Appendix: Carrier ceiling from negatively charged donor–vacancy pairs

Each donor that captures a vacancy and becomes a singly negative pair removes two electrons from the conduction band: the one it had supplied, and one supplied by another donor. The equilibrium ratio of such pairs to isolated donors grows with the square of the electron density. Together these two facts set an upper bound on the electron density, however many donors are added. The bound is derived here and then evaluated for a model of antimony in silicon at 600 °C.

1. Premises and conventions

Square brackets denote densities per volume. D⁺ is an isolated substitutional donor, V a vacancy, and DV⁻ a donor with a vacancy on a nearest-neighbour site, the pair carrying one negative elementary charge. The electron density is n, the hole density p, the total donor density N. The Boltzmann constant is k and the absolute temperature T. The electron chemical potential μ is measured from the conduction-band edge, and η = μ/kT.

The premises are as follows.

(a) Every donor is in one of two forms, D⁺ or DV⁻. Neutral donors, pairs in other charge states, larger clusters and precipitates are left out.

(b) Donors are independent of each other, and the energies of the two forms do not depend on N.

(c) Pairs, electrons and vacancies are in mutual equilibrium at temperature T. The vacancy chemical potential μ_V is held fixed while N is varied. Its zero is the value for vacancies in equilibrium with the crystal surface.

(d) The layer is uniform and electrically neutral. The charge of isolated vacancies is left out of the neutrality condition.

(e) The conduction electrons obey Boltzmann statistics, n = N_c exp(η), where N_c is the effective density of states. Section 8 replaces this premise by Fermi–Dirac statistics.

(f) The hole density is left out of the neutrality condition. Section 7 restores it and bounds the resulting change.

2. Equilibrium of a single donor

The conversion of an isolated donor into a pair is

D⁺ + V + 2e⁻ ⇌ DV⁻,

with V a neutral vacancy. The charge on the left, from one positive donor and two electrons, is one negative elementary charge, which equals the charge on the right. The conversion therefore takes up two electrons and one vacancy.

Let G be the Gibbs energy needed to turn D⁺ into DV⁻ when the atom removed from the neighbouring site goes to the crystal surface and both electrons come from the conduction-band edge. Let w be the number of equivalent states of the pair for each state of the isolated donor. It counts the possible positions of the vacancy and any internal degeneracy, so neither is included in G.

The donor exchanges electrons and vacancies with reservoirs at chemical potentials μ and μ_V. In the grand canonical ensemble, with the weight of D⁺ set to 1, each state of the pair has the weight exp[(−G + 2μ + μ_V)/kT]. The sum of the weights is

Z = 1 + w exp[(−G + 2μ + μ_V)/kT].   (1)

Denote the second term by u². The probability θ that a donor is paired is this term divided by the sum:

θ = u²/(1 + u²).   (2)

The same probability follows from the derivative of ln Z with respect to μ_V/kT, which gives the mean number of captured vacancies. The derivative with respect to η gives the mean number of captured electrons, 2θ. The mean charge of a donor, in units of the elementary charge, is therefore

1 − 2θ = (1 − u²)/(1 + u²).   (3)

It vanishes when u = 1, where the two forms are equally probable and their charges cancel.

3. The law of mass action

By premise (b) the ratio of densities equals the ratio of probabilities:

[DV⁻]/[D⁺] = θ/(1 − θ) = u².   (4)

Premise (e) gives exp(2η) = (n/N_c)². Inserting this into u² yields

[DV⁻] = K [D⁺] n²,   (5)

K = (w S/N_c²) exp(−G/kT),  S = exp(μ_V/kT).   (6)

The square of n comes from the two electrons taken up in the conversion. K has the dimension of a volume squared, so K n² is a pure number. At fixed temperature and fixed vacancy chemical potential, K depends neither on n nor on N.

The factor S has a direct meaning. For dilute neutral vacancies the density is proportional to exp(μ_V/kT), so S is the ratio of their density to its value in equilibrium with the surface. S = 1 describes that equilibrium, and S > 1 describes a supersaturation maintained while the pairs equilibrate with the vacancies.

4. Neutrality

Two conditions now fix the densities. Conservation of donors gives

N = [D⁺] + [DV⁻],   (7)

and neutrality, with holes left out, gives

n + [DV⁻] = [D⁺].   (8)

Substitution of (5) into (7) gives [D⁺] = N/(1 + K n²). Substitution of (5) into (8) gives n = [D⁺](1 − K n²). Eliminating [D⁺] yields

n = N (1 − K n²)/(1 + K n²).   (9)

This is N times the mean donor charge (3), as neutrality requires. Equation (9) is an implicit equation for n, because n appears on both sides.

Adding and subtracting (7) and (8) also gives the two donor densities directly:

[D⁺] = (N + n)/2,  [DV⁻] = (N − n)/2.   (10)

Dividing the second by the first and using (5) expresses the equilibrium constant through the total donor density and the electron density:

K = (N − n)/[n² (N + n)].   (11)

5. Existence, uniqueness and the ceiling

Define the density

n_s = K^(−1/2)   (12)

and the scaled variables x = n/n_s and y = N/n_s. Then K n² = x², and (9) becomes x(1 + x²) = y(1 − x²), or

P(x) = x³ + y x² + x − y = 0.   (13)

For y > 0 the polynomial is negative at x = 0, where it equals −y, and positive at x = 1, where the terms in y cancel. Its derivative 3x² + 2yx + 1 is positive for all x ≥ 0. P therefore increases throughout this range and has one positive root, which lies between 0 and 1. Hence, for every finite donor density,

0 < n < n_s = K^(−1/2).   (14)

The sign of the donor charge shows the origin of the bound. If n were equal to n_s, isolated donors and pairs would be equally numerous and the donors as a whole would carry no charge. If n were larger, their total charge would be negative. In neither case could they balance the negative charge of the conduction electrons.

To show that n rises with N, solve the scaled equation for y:

y = x (1 + x²)/(1 − x²),  0 < x < 1.   (15)

The numerator of its derivative is

(1 + 3x²)(1 − x²) + 2x²(1 + x²) = 1 + 4x² − x⁴,

and the denominator is (1 − x²)². Since x⁴ < 1 in this range, the derivative is positive. Inverting it gives the number of conduction electrons gained per added donor:

dn/dN = dx/dy = (1 − x²)²/(1 + 4x² − x⁴) > 0.   (16)

Equation (15) also shows that y tends to 0 as x tends to 0, and grows without bound as x tends to 1 from below. Thus n increases monotonically from 0 towards n_s as N increases from 0 without limit. The ceiling is approached but is not reached at any finite N.

With (6), the ceiling in terms of the premises is

n_s = N_c [exp(G/kT)/(w S)]^(1/2).   (17)

At fixed temperature it varies as S^(−1/2). A fourfold vacancy supersaturation therefore halves it.

6. Low and high donor densities

At low donor density, x is small and (1 − x²)/(1 + x²) = 1 − 2x² + O(x⁴). The scaled equation then reads x = y(1 − 2x² + O(x⁴)). Its leading solution is x = y, and inserting this into the correction gives

x = y − 2y³ + O(y⁵),  that is,  n = N − 2(K N³) + O(K² N⁵).   (18)

The leading pair density is K N³, and its prefactor in (18) counts the two electrons removed by each pair.

At high donor density, put x = 1 − δ with small δ. Multiplication of (15) by δ gives

yδ = (2 − 4δ + 3δ² − δ³)/(2 − δ) = 1 − 3δ/2 + O(δ²).

The leading solution is δ = 1/y. Inserting it on the right-hand side gives δ = 1/y − 3/(2y²) + O(1/y³), and therefore

n = n_s [1 − n_s/N + (3/2)(n_s/N)² + O(n_s³/N³)].   (19)

The distance to the ceiling thus falls as 1/N. By (10), both [D⁺]/N and [DV⁻]/N tend to 1/2. Both densities keep growing, while their difference n tends to n_s. In this limit added donors are divided equally between the positive and the negative form and compensate each other.

The active fraction, defined as n/N, equals (1 − x²)/(1 + x²). It decreases as x increases, and x increases with N, so the active fraction falls from 1 towards 0. It equals 1/2 when x² = 1/3, so half activation occurs at n = n_s/√3, with N twice as large as n. At that point (10) gives [DV⁻] = N/4: a quarter of the donors are paired, and they cost half of the electrons.

7. The effect of holes

With holes included, the neutrality condition is n − p + [DV⁻] = [D⁺]. For Boltzmann statistics in both bands, p = n_i²/n, where n_i is the intrinsic density. Put s = n_i/n_s. Equations (5) and (7) are unchanged, and the scaled relation becomes

(x − s²/x)(1 + x²) = y(1 − x²).   (20)

Consider first s < 1. For y > 0 the two sides can agree only if x − s²/x and 1 − x² have the same sign, which requires s < x < 1. In this interval write

y = (x − s²/x) g(x),  g(x) = (1 + x²)/(1 − x²).   (21)

Both factors are positive and increasing, so y increases from 0 at x = s without bound as x tends to 1. The electron density therefore rises monotonically from n_i towards the same ceiling n_s.

The change caused by holes can be bounded. Let x₀ be the solution without holes and x_h the solution with holes at the same y. Since x − s²/x < x, the right-hand side of (21) is smaller than that of (15) at equal x, so a larger x is needed to reach the same y. Hence x_h > x₀ and g(x_h) > g(x₀). The equality

(x_h − s²/x_h) g(x_h) = x₀ g(x₀)

then requires x_h − s²/x_h < x₀. It follows that x_h − x₀ < s²/x_h < s²/x₀. Restoring the densities gives

0 < n_h − n₀ < n_i²/n₀.   (22)

The relative change is smaller than (n_i/n₀)². This gives the condition that n be much larger than n_i a quantitative form.

The condition n_i < n_s is needed for the rise. If s > 1, equal signs in (20) require 1 < x < s. There y is the product of the positive factors s²/x − x and (x² + 1)/(x² − 1), both of which decrease with x. Increasing N then lowers n from n_i towards n_s. If s = 1, the solution is x = 1 for every N, and the electron density remains at n_i.

8. Fermi–Dirac statistics

Now let premise (e) be replaced by Fermi–Dirac statistics in a parabolic band, with holes again left out:

n = N_c F(η),  F(η) = (2/√π) ∫₀^∞ √t dt/[1 + exp(t − η)].   (23)

The donor probabilities (2) and (3) were obtained from the chemical potential and remain valid. Keep (6) as the definition of K and (12) as the definition of n_s. The weight in (1) then gives

u = (N_c/n_s) exp(η),   (24)

and neutrality gives

N = N_c F(η) (1 + u²)/(1 − u²).   (25)

A positive N requires u < 1, or η < η_s with η_s = ln(n_s/N_c). The integrand of F increases with η at each t, so F increases. The second factor in (25) increases as well. N therefore rises from 0 without bound as η rises from −∞ to η_s, and n rises monotonically towards

n_F = N_c F(η_s).   (26)

This ceiling lies below n_s. The inequality 1/[1 + exp(t − η)] < exp(η − t) holds at each t, and (2/√π) ∫₀^∞ √t exp(−t) dt = 1. Together they give F(η) < exp(η), and at η_s this becomes n_F < N_c exp(η_s) = n_s.

The same inequality orders the densities at finite N. For a given n, equations (23) and (24) give u > n/n_s. The factor (1 + u²)/(1 − u²) in (25) is then larger than its Boltzmann counterpart, so more donors are needed to obtain that n. Since n increases with N in both cases, Fermi–Dirac statistics gives the smaller electron density at a given N. The bound n < K^(−1/2) thus holds for both statistics, with K defined by (6).

9. Numerical illustration: antimony–vacancy pairs in silicon at 600 °C

Consider a model silicon layer doped with antimony, with vacancies in equilibrium with the surface, so that S = 1. The temperature is 873.15 K. The pair is assigned an assumed multiplicity w = 4, one state for each of the four nearest-neighbour sites. The other assumed parameters at this temperature are a pair Gibbs energy G = −0.12 eV, an effective density of states N_c = 1.4 × 10²⁰ cm⁻³ and an intrinsic density n_i = 4 × 10¹⁷ cm⁻³. The results below are those of this model.

Equation (6) gives K = 1.01 × 10⁻³⁹ cm⁶, and (12) gives the ceiling

n_s = 3.15 × 10¹⁹ cm⁻³.

The corresponding Boltzmann chemical potential lies 112 meV below the conduction-band edge.

The positive root of (13), with (10) for the pair density, gives the following values for three total antimony densities.

N = 2 × 10¹⁹ cm⁻³: n = 1.37 × 10¹⁹ cm⁻³, [DV⁻] = 3.16 × 10¹⁸ cm⁻³, n/N = 0.684

N = 10²⁰ cm⁻³: n = 2.45 × 10¹⁹ cm⁻³, [DV⁻] = 3.77 × 10¹⁹ cm⁻³, n/N = 0.245

N = 5 × 10²⁰ cm⁻³: n = 2.97 × 10¹⁹ cm⁻³, [DV⁻] = 2.35 × 10²⁰ cm⁻³, n/N = 0.0594

Between the second and third densities, N grows by a factor of 5, while n grows by a factor of 1.21. At the second density, (16) gives a gain of 0.0508 conduction electrons per added antimony atom.

The total antimony density N is the varied quantity in the plot, which shows the electron density n from (13) at 600 °C with S = 1, w = 4, G = −0.12 eV and N_c = 1.4 × 10²⁰ cm⁻³. At low N the curve follows the line of full activation, n = N. At high N it bends away from that line and levels off towards the ceiling n_s, staying below it throughout.

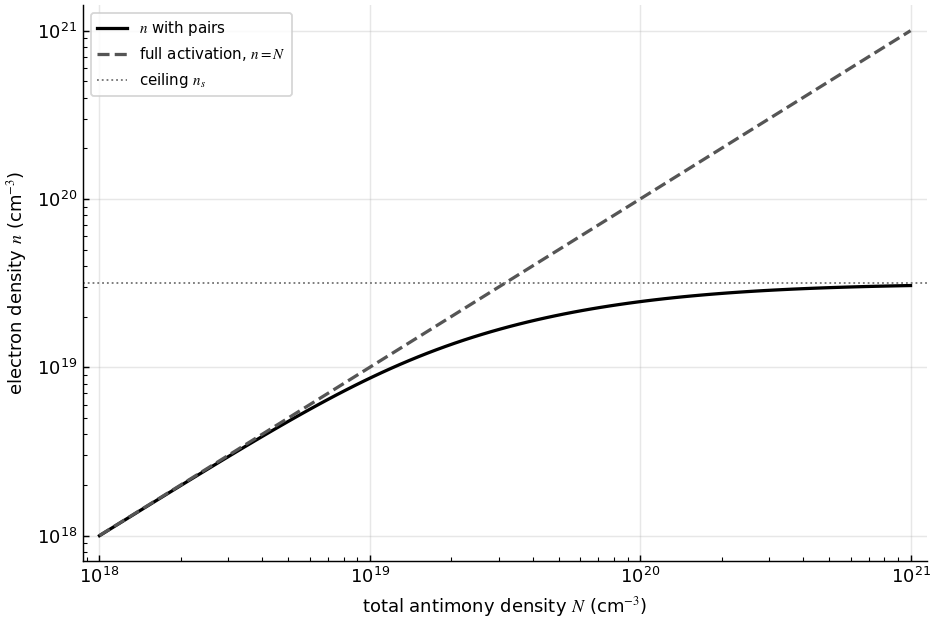

The two refinements can be evaluated at the same second density. Including holes through (20) raises n by 1.35 × 10¹⁵ cm⁻³, below the bound of 6.52 × 10¹⁵ cm⁻³ from (22). Using Fermi–Dirac statistics, with holes left out, changes n to 2.34 × 10¹⁹ cm⁻³ and the ceiling to n_F = 2.93 × 10¹⁹ cm⁻³. Both values lie below their Boltzmann counterparts, as derived in Section 8.